\section*{When sampling misses the tail: natural occupations of H$^-$}

Use atomic units and real functions. Expand the normalized spatial wave function of a two-electron singlet in orthonormal natural orbitals, $\Psi=\sum_k c_k\phi_k(\mathbf r_1)\phi_k(\mathbf r_2)$. The spin-summed one-body density matrix is
\begin{equation}
\gamma(\mathbf r,\mathbf r')=2\int\Psi(\mathbf r,\mathbf s)\Psi(\mathbf r',\mathbf s)\,d\mathbf s
=\sum_k n_k\phi_k(\mathbf r)\phi_k(\mathbf r'),\qquad n_k=2c_k^2 .
\label{eq:gamma}
\end{equation}
Its trace is 2, and each spin orbital holds $n_k/2\in[0,1]$. Draw the electrons from $\Psi^2$ and, independently, a point $\mathbf r'$ from a normalized density $f$. Moving electron $i$ to $\mathbf r'$ gives the estimator
\begin{equation}
\tilde\gamma_{ab}=\left\langle\sum_{i=1}^2\phi_a(\mathbf r_i)\,
\frac{\phi_b(\mathbf r')}{f(\mathbf r')}\,
\frac{\Psi(\mathbf r_i\to\mathbf r')}{\Psi}\right\rangle .
\end{equation}
We examine the assumption that $f>0$ throughout space.

\paragraph{Predict.} Write the average as an integral. Which step needs this assumption?

Both electrons contribute equally, and $f$ cancels the weight $1/f$ wherever points can be drawn:
\begin{equation}
\tilde\gamma_{ab}=\int d\mathbf r\int_{f>0}d\mathbf r'\,
\phi_a(\mathbf r)\gamma(\mathbf r,\mathbf r')\phi_b(\mathbf r').
\end{equation}
The assumption extends the inner integral over all space, giving $n_a\delta_{ab}$.

\paragraph{Predict.} Let $f$ be positive inside a sphere of radius $R$ and zero outside. Which way do the occupations move?

Insert Eq.~\eqref{eq:gamma} and subtract the missing region:
\begin{equation}
\tilde\gamma_{ab}=n_a(\delta_{ab}-Q_{ab}),\qquad
Q_{ab}=\int_{r>R}\phi_a\phi_b\,d\mathbf r .
\label{eq:bias}
\end{equation}
This bias is independent of the sample count and of the shape of $f$ inside. Off-diagonal elements enter the characteristic polynomial in products of at least two, so for nondegenerate $n_k$ the eigenvalues and trace are
\begin{equation}
\tilde n_k=n_k(1-Q_{kk})+O(Q^2),\qquad
\mathrm{tr}\,\tilde\gamma=2(1-\bar Q),\qquad
\bar Q=\tfrac12\sum_k n_kQ_{kk}.
\end{equation}
To first order, each occupation loses the fraction of its orbital's probability lying outside.

Model the radial correlation of H$^-$ by $\Psi\propto u(r_1)v(r_2)+v(r_1)u(r_2)$, with normalized orbitals $u\propto e^{-\zeta r}$ and $v\propto e^{-\eta r}$, where $\zeta>\eta$. Their overlap is $S=[2\sqrt{\zeta\eta}/(\zeta+\eta)]^3$. Their sum and difference diagonalize $\Psi$:
\begin{equation}
\phi_\pm=\frac{u\pm v}{\sqrt{2(1\pm S)}},\qquad
n_\pm=\frac{(1\pm S)^2}{1+S^2}.
\end{equation}

\paragraph{Predict.} Which occupation loses the larger fraction?

With $T(x)=e^{-x}(1+x+x^2/2)$, radial integration gives
\begin{equation}
Q_{\pm\pm}=\frac{T(2\zeta R)+T(2\eta R)\pm2S\,T((\zeta+\eta)R)}{2(1\pm S)},\qquad
Q_{+-}=\frac{T(2\zeta R)-T(2\eta R)}{2\sqrt{1-S^2}}.
\end{equation}
As $R\to\infty$, $T(2\eta R)$ dominates and $Q_{--}/Q_{++}\to(1+S)/(1-S)>1$: the weak occupation loses the larger fraction.

Take the assumed exponents $\zeta=1.04$ and $\eta=0.28$, so that $S=0.547$, and choose $R=10$ bohr. The model gives the following values, the last column from diagonalizing Eq.~\eqref{eq:bias}.

\begin{center}
\begin{tabular}{ccccc}
$k$ & $n_k$ & $Q_{kk}$ & $n_k(1-Q_{kk})$ & $\tilde n_k$\\
\hline
$+$ & 1.8417 & 2.67\% & 1.7925 & 1.7930\\
$-$ & 0.1583 & 9.06\% & 0.1440 & 0.1435
\end{tabular}
\end{center}

Expanding the roots of the $2\times2$ characteristic polynomial gives the second-order shifts $\pm n_+n_-Q_{+-}^2/(n_+-n_-)$. Their magnitude, 0.00042, is below a twentieth of either first-order shift. The trace falls to 1.936.

\paragraph{Predict.} Does rescaling the trace to 2 remove the bias?

Dividing by $1-\bar Q$ leaves the first-order relative error $\bar Q-Q_{kk}$. Here $\bar Q$ is 3.18\%, so to first order the rescaled $n_+$ is too large by 0.51\% and the rescaled $n_-$ too small by 5.9\%. Since $n_-$ vanishes for the uncorrelated product $u=v$, the rescaled matrix has the correct trace yet understates the model's radial correlation.

Does rescaling do better at another radius? The plot shows the relative errors of the eigenvalues $\tilde n_\pm$ against $R$, before and after rescaling the trace to 2, for fixed $\zeta=1.04$ and $\eta=0.28$. At every radius shown, rescaling turns the deficit of $n_+$ into a smaller excess but leaves most of the deficit of $n_-$, which fades only as the sphere grows to cover the tail.

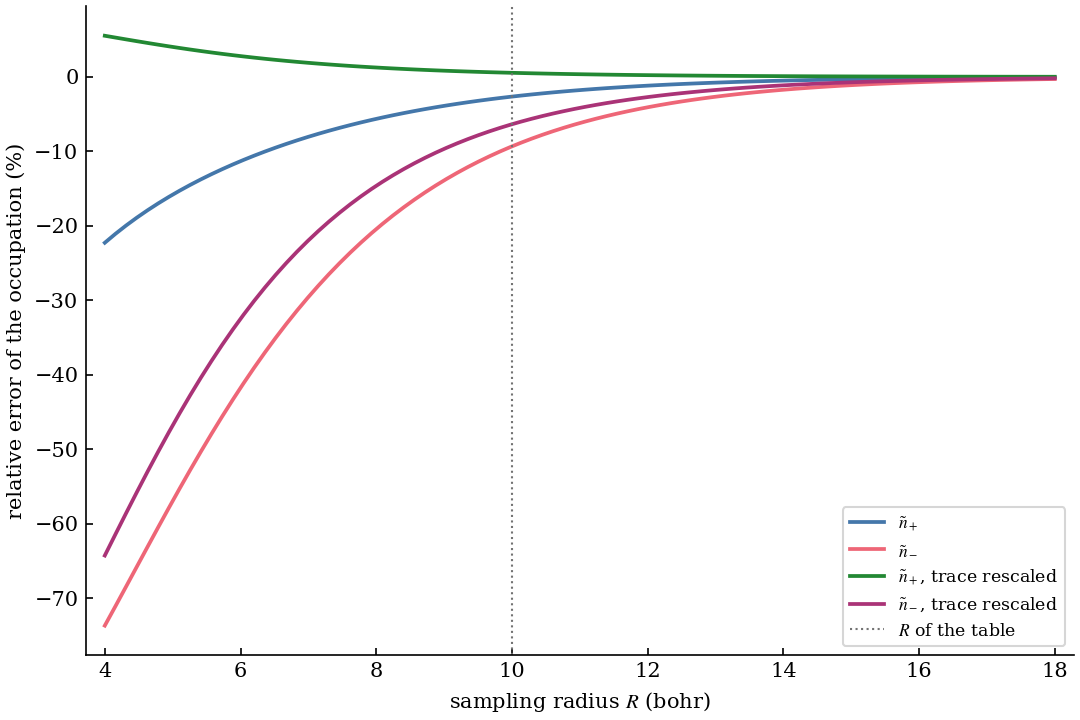

